\section*{Minimum oxide thickness for storing bond hydrogen: a wrong attempt and its repair}

Hydrogen released at a bonded interface dissolves in the oxide, and its equilibrium pressure loads any unbonded spot. This page finds the smallest oxide thickness that keeps such a spot from growing. \textbf{The first attempt below is wrong}: it uses the energy release rate of one flexible plate for two wafers that both bend. Its faulty equations carry the tags W1 to W3. The equations with plain numbers are correct within the model.

\subsection*{Model and conventions}

Two equal wafers of thickness $h$ and area $A$ are joined through oxide of total thickness $t$, the sum of the layers on both wafers. The interface contains one unbonded disk of radius $a$, whose gap is zero when it carries no load. Both outer faces are free to move and are exposed to the outside pressure $p_0$. Each wafer is an isotropic, linear Kirchhoff plate with Young's modulus $E$, Poisson ratio $\nu$ and rigidity
\begin{equation}
B=\frac{Eh^3}{12(1-\nu^2)} .
\label{eq:B}
\end{equation}
We take the plates as clamped at the rim of the disk, with $h\ll a$, deflections much smaller than $h$, no in-plane stress and no stiffness from the oxide.

The bond energy $W$ is the work needed to separate unit area of interface, with both new surfaces included. The energy release rate $G$ is the mechanical energy made available per unit increase of the disk area $A_d=\pi a^2$. The disk stays circular, and its rim advances when $G>W$. \emph{Opening a void} means this advance of the rim.

The source of gas in the model is the oxidation of silicon by interface water,
\begin{equation}
\mathrm{Si}+2\,\mathrm{H_2O}\longrightarrow\mathrm{SiO_2}+2\,\mathrm{H_2},
\end{equation}
which gives one hydrogen molecule per water molecule consumed. At the moment considered, $n$ molecules per unit area have been released, and any oxide grown is counted in $t$. No hydrogen enters the silicon or leaves at the wafer edge. The oxide holds $Sp$ molecules per unit volume at hydrogen pressure $p$ (Henry's law with solubility $S$). The disk contains pure hydrogen, an ideal gas at temperature $T$, in equilibrium with all the oxide. With $V$ the volume of the gap, the gas balance is
\begin{equation}
nA=SptA+\frac{pV}{k_BT}.
\label{eq:balance}
\end{equation}
The last term cannot be negative, so
\begin{equation}
p\le\frac{n}{St},
\label{eq:pmax}
\end{equation}
and equality is reached in the large-wafer limit, $A\to\infty$ at fixed $a$. We write $q=p-p_0$ for the excess pressure. For $q\le0$ the faces of the disk stay in contact and nothing drives the rim, so the mechanics below concerns $q>0$.

\subsection*{The building block: one clamped plate}

Let $w(r)$ be the deflection of one wafer at distance $r$ from the centre of the disk, counted positive away from the interface. The plate equation $B\nabla^4w=q$, with $w(a)=w'(a)=0$ and a regular centre, has the solution
\begin{equation}
w(r)=\frac{q\,(a^2-r^2)^2}{64B}.
\label{eq:w}
\end{equation}
The volume swept by this wafer is
\begin{equation}
V_1=\int_0^a w\,2\pi r\,dr=\frac{\pi q a^6}{192B},
\label{eq:V1}
\end{equation}
and its bending energy is
\begin{equation}
U_1=\frac B2\int_0^a\left[\left(w''+\frac{w'}{r}\right)^2-2(1-\nu)\frac{w'w''}{r}\right]2\pi r\,dr
=\frac{\pi q^2a^6}{384B}=\frac12\,qV_1 .
\label{eq:U1}
\end{equation}
The term containing $\nu$ integrates to zero because $w'$ vanishes at both limits.

\subsection*{The wrong attempt}

\textbf{The result of this section is wrong.} The attempt takes the large-wafer limit, in which the oxide fixes the pressure at $p=n/(St)$. It treats the disk as a blister under a flexible plate and writes the potential energy as the bending energy minus the work of the excess pressure:
\begin{equation}
\Pi_{\mathrm{w}}=U_1-qV_1=-\frac{\pi q^2a^6}{384B}.
\tag{W1}
\end{equation}
Differentiating at fixed $q$, with $dA_d=2\pi a\,da$, gives
\begin{equation}
G_{\mathrm{w}}=-\frac{1}{2\pi a}\frac{\partial\Pi_{\mathrm{w}}}{\partial a}=\frac{q^2a^4}{128B}.
\tag{W2}
\end{equation}
Setting $G_{\mathrm{w}}=W$ gives a critical excess pressure $q_{\mathrm{w}}$, and setting $n/(St)=p_0+q_{\mathrm{w}}$ gives a thickness:
\begin{equation}
q_{\mathrm{w}}=\frac{8\sqrt{2BW}}{a^2},\qquad
t_{\mathrm{w}}=\frac{n}{S\left(p_0+8\sqrt{2BW}/a^2\right)}.
\tag{W3}
\end{equation}
The attempt concludes that any oxide thicker than $t_{\mathrm{w}}$ keeps the rim in place. A check of dimensions does not expose the mistake, since $\sqrt{BW}$ is a force and $t_{\mathrm{w}}$ is a length.

\subsection*{The symptom: the energy account does not close}

At a true threshold, a small advance of the rim uses up the work of the pressure: part is stored as bending energy and the rest breaks the bond. We test the claimed threshold $q=q_{\mathrm{w}}$ by drawing up this account for each wafer.

Equations \eqref{eq:V1} and \eqref{eq:U1} give, for one wafer at fixed pressure and per unit of newly opened area,
\begin{equation}
q\,\frac{\partial V_1}{\partial A_d}=\frac{q^2a^4}{64B},\qquad
\frac{\partial U_1}{\partial A_d}=\frac{q^2a^4}{128B}.
\label{eq:audit}
\end{equation}
With $q_{\mathrm{w}}^2a^4=128BW$ these are $2W$ and $W$. The two wafers have the same rigidity, the same clamped rim and the same load, so both follow Eq.~\eqref{eq:w} and both enter the account.

\begin{center}
\begin{tabular}{lccc}
\hline
Per unit opened area & Work of pressure & Stored in bending & Left over\\
\hline
Upper wafer & $2W$ & $W$ & $W$\\
Lower wafer & $2W$ & $W$ & $W$\\
Both & $4W$ & $2W$ & $2W$\\
\hline
\end{tabular}
\end{center}

Breaking the bond costs $W$, but $2W$ is available. The state that the attempt calls a threshold therefore has $G=2W$, and its rim advances. In the large-wafer limit the pressure stays fixed while the terms of Eq.~\eqref{eq:audit} grow as $a^4$, so the surplus increases as the disk grows.

\subsection*{The faulty line}

The fault is in Eq.~(W1), which gives the energy of one wafer and is used as the energy of the pair. Equations (W2) and (W3) follow from it by correct algebra. For two clamped plates of rigidities $B_1$ and $B_2$, each contributes its own term $U_1-qV_1$, and the sum gives
\begin{equation}
G=\frac{q^2a^4}{128}\left(\frac1{B_1}+\frac1{B_2}\right).
\label{eq:unequal}
\end{equation}
Equation (W2) is the limit $B_2\to\infty$ with $B_1=B$: it describes a flexible wafer on a rigid support. For equal wafers it misses half of the released energy. The second wafer brings no second bond energy to offset this, because $W$ already includes both new surfaces.

\subsection*{The mended derivation}

We derive $G$ without holding the pressure fixed, so that the result applies to a finite wafer too. The gap is opened by both wafers, which defines the compliance $C$:
\begin{equation}
V=2V_1=Cq,\qquad C=\frac{\pi a^6}{96B}.
\label{eq:C}
\end{equation}
The total bending energy is $2U_1=V^2/(2C)$. Let $\Phi_g(V)$ be the Helmholtz free energy of all the hydrogen, dissolved and gaseous, so that $d\Phi_g/dV=-p$. At given $V$ it does not depend on $a$, since the amount of oxide does not change when the rim moves. Up to a constant, the free energy of the system and its surroundings is
\begin{equation}
\Phi(V,a)=\frac{V^2}{2C}+p_0V+\Phi_g(V)+\pi a^2W .
\end{equation}
The condition $\partial\Phi/\partial V=0$ returns $V=Cq$. The derivative with respect to disk area at fixed $V$ is $\partial\Phi/\partial A_d=W-G$, with
\begin{equation}
G=\frac{V^2}{2C^2}\,\frac{dC}{dA_d}=\frac{q^2}{2}\,\frac{a^4}{32B}=\frac{q^2a^4}{64B}.
\label{eq:G}
\end{equation}
This agrees with Eq.~\eqref{eq:unequal} for $B_1=B_2=B$ and with the energy account above. The rim stays in place as long as $G\le W$, that is, as long as $p$ does not exceed
\begin{equation}
p_c=p_0+q_c,\qquad q_c=\frac{8\sqrt{BW}}{a^2}.
\label{eq:pc}
\end{equation}
By Eq.~\eqref{eq:pmax}, this is guaranteed if $n/(St)\le p_c$. Opening is therefore avoided when
\begin{equation}
\boxed{\,t\ge t_{\min}=\frac{n}{S\left(p_0+8\sqrt{BW}/a^2\right)}\,}
\label{eq:tmin}
\end{equation}
The thickness $t_{\min}$ increases with $a$, so an oxide with $t\ge t_{\min}$ for one disk also holds any smaller disk to which the plate model applies. At every radius $t_{\min}$ stays below $n/(Sp_0)$, the thickness at which the oxide stores all the hydrogen at the outside pressure.

On a finite wafer the gap stores part of the gas. At threshold its volume is
\begin{equation}
V_c=Cq_c=\frac{\pi a^4}{12}\sqrt{\frac WB}.
\label{eq:Vc}
\end{equation}
The right side of Eq.~\eqref{eq:balance} increases with $p$, so the rim stays in place if and only if $nA$ does not exceed the capacity
\begin{equation}
N_c(a)=p_c\left(StA+\frac{V_c}{k_BT}\right).
\label{eq:Nc}
\end{equation}
Solving $nA=N_c$ for the thickness gives the threshold for area $A$,
\begin{equation}
t_A=(1-f)\,t_{\min},\qquad f=\frac{p_cV_c}{nAk_BT},
\label{eq:tA}
\end{equation}
where $f$, taken to be below 1, is the fraction of the hydrogen that sits in the gap at threshold. Thus Eq.~\eqref{eq:tmin} is sufficient for any wafer area and becomes necessary in the large-wafer limit.

\subsection*{Size of the error for a weak bond early in the anneal}

The slip halves $G$ and makes the critical excess pressure too large by a factor $\sqrt2$. The error in thickness depends on $x=q_c/p_0$, because the outside pressure enters both denominators unchanged:
\begin{equation}
\frac{t_{\min}}{t_{\mathrm{w}}}=\frac{1+\sqrt2\,x}{1+x},\qquad
\delta=1-\frac{t_{\mathrm{w}}}{t_{\min}}=\frac{(\sqrt2-1)\,x}{1+\sqrt2\,x}.
\label{eq:error}
\end{equation}
The shortfall $\delta$ is positive for every $x>0$, so the wrong formula asks for too little oxide. It rises monotonically from zero at small $x$ towards $1-1/\sqrt2$, or 29.3\,\%, at large $x$.

Take a weak bond of $W=0.2\,\mathrm{J/m^2}$ early in an anneal at $T=500\,\mathrm{K}$ and $p_0=100\,\mathrm{kPa}$. The wafers have $h=200\,\mu\mathrm{m}$ and $A=300\,\mathrm{cm^2}$, and the disk has $a=2\,\mathrm{mm}$. The assumed parameters of the model are $E=150\,\mathrm{GPa}$, $\nu=0.25$, $n=0.5\,\mathrm{nm^{-2}}$ and $S=5\,\mu\mathrm{m^{-3}\,Pa^{-1}}$. All the values that follow belong to this model pair.

Equation \eqref{eq:B} gives $B=0.107\,\mathrm{J}$. The critical excess pressure is $q_c=292\,\mathrm{kPa}$, so $x=2.92$, whereas the wrong attempt gives $q_{\mathrm{w}}=413\,\mathrm{kPa}$. The two large-wafer thicknesses are
\begin{equation}
t_{\min}=255\,\mathrm{nm},\qquad t_{\mathrm{w}}=195\,\mathrm{nm}\quad\text{(wrong)}.
\end{equation}
The wrong answer is short by 60\,nm, or 23.6\,\% of $t_{\min}$. Since Eq.~(W3) is Eq.~\eqref{eq:tmin} with $W$ replaced by $2W$, the slip credits the weak bond with an energy of $0.40\,\mathrm{J/m^2}$. For larger disks at the same bond energy, the large-wafer thickness $t_{\min}$ is greater and $\delta$ is smaller:

\begin{center}
\begin{tabular}{ccccc}
\hline
$a$ (mm) & $q_c$ (kPa) & $t_{\mathrm{w}}$ (nm), wrong & $t_{\min}$ (nm) & $\delta$ (\%)\\
\hline
2 & 292 & 195 & 255 & 23.6\\
4 & 73.0 & 492 & 578 & 14.9\\
8 & 18.3 & 795 & 846 & 6.0\\
\hline
\end{tabular}
\end{center}

Storage in the gap does not rescue the wrong design for the disk of radius 2\,mm. Equation \eqref{eq:tA} gives $f=2.2\,\%$ and $t_A=249\,\mathrm{nm}$, which still exceeds $t_{\mathrm{w}}$. With $t=t_{\mathrm{w}}$, the gas balance \eqref{eq:balance} and $V=Cq$ give $p=494\,\mathrm{kPa}$. Equation \eqref{eq:G} then gives $G=0.364\,\mathrm{J/m^2}$, which is 1.82 times the bond energy, and the void opens.

To find where it stops, let the rim advance quasi-statically at fixed $n$, $W$ and $T$, with the hydrogen remaining in equilibrium. By Eqs.~\eqref{eq:pc} to \eqref{eq:Nc}, the capacity $N_c$ is a constant plus positive multiples of $a^{-2}$, $a^2$ and $a^4$. It is therefore convex in $a^2$ and grows without bound, and since it starts below $nA$ it reaches $nA$ at a single larger radius. Solving $N_c(a)=nA$ with $t=t_{\mathrm{w}}$ gives a final radius of 6.41\,mm. The centre of each wafer is then deflected by $w(0)=7.0\,\mu\mathrm{m}$, less than a tenth of $h$, in keeping with the premise of small deflection. With the 195\,nm of oxide from the wrong attempt, the unbonded area thus grows by a factor of 10.3; with the 255\,nm from Eq.~\eqref{eq:tmin}, the rim stays in place.

The finite-wafer threshold $t_A$ passes through a maximum and then falls as the gap takes up more of the gas, while $t_{\min}$ and the wrong $t_{\mathrm{w}}$ below it keep rising. The figure shows all three against the disk radius for the model pair, with $W=0.2\,\mathrm{J/m^2}$, $T=500\,\mathrm{K}$ and $A=300\,\mathrm{cm^2}$ held fixed. The rim advances wherever the oxide is thinner than $t_A$, so the disk that starts at 2\,mm with 195\,nm of oxide grows along the horizontal line until it meets the falling branch at 6.41\,mm.

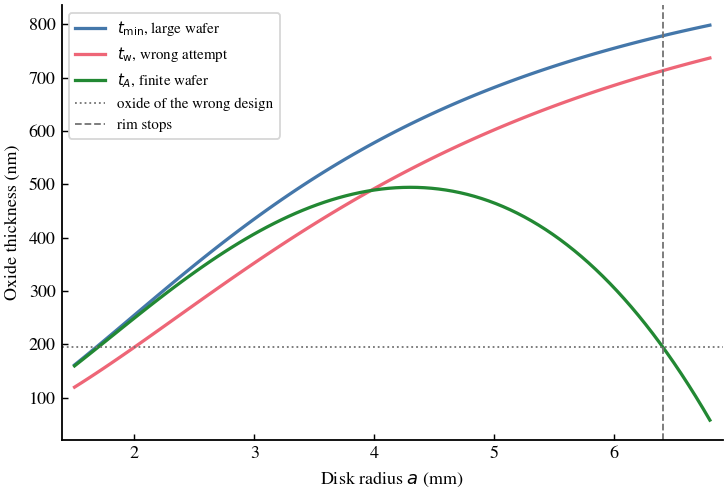

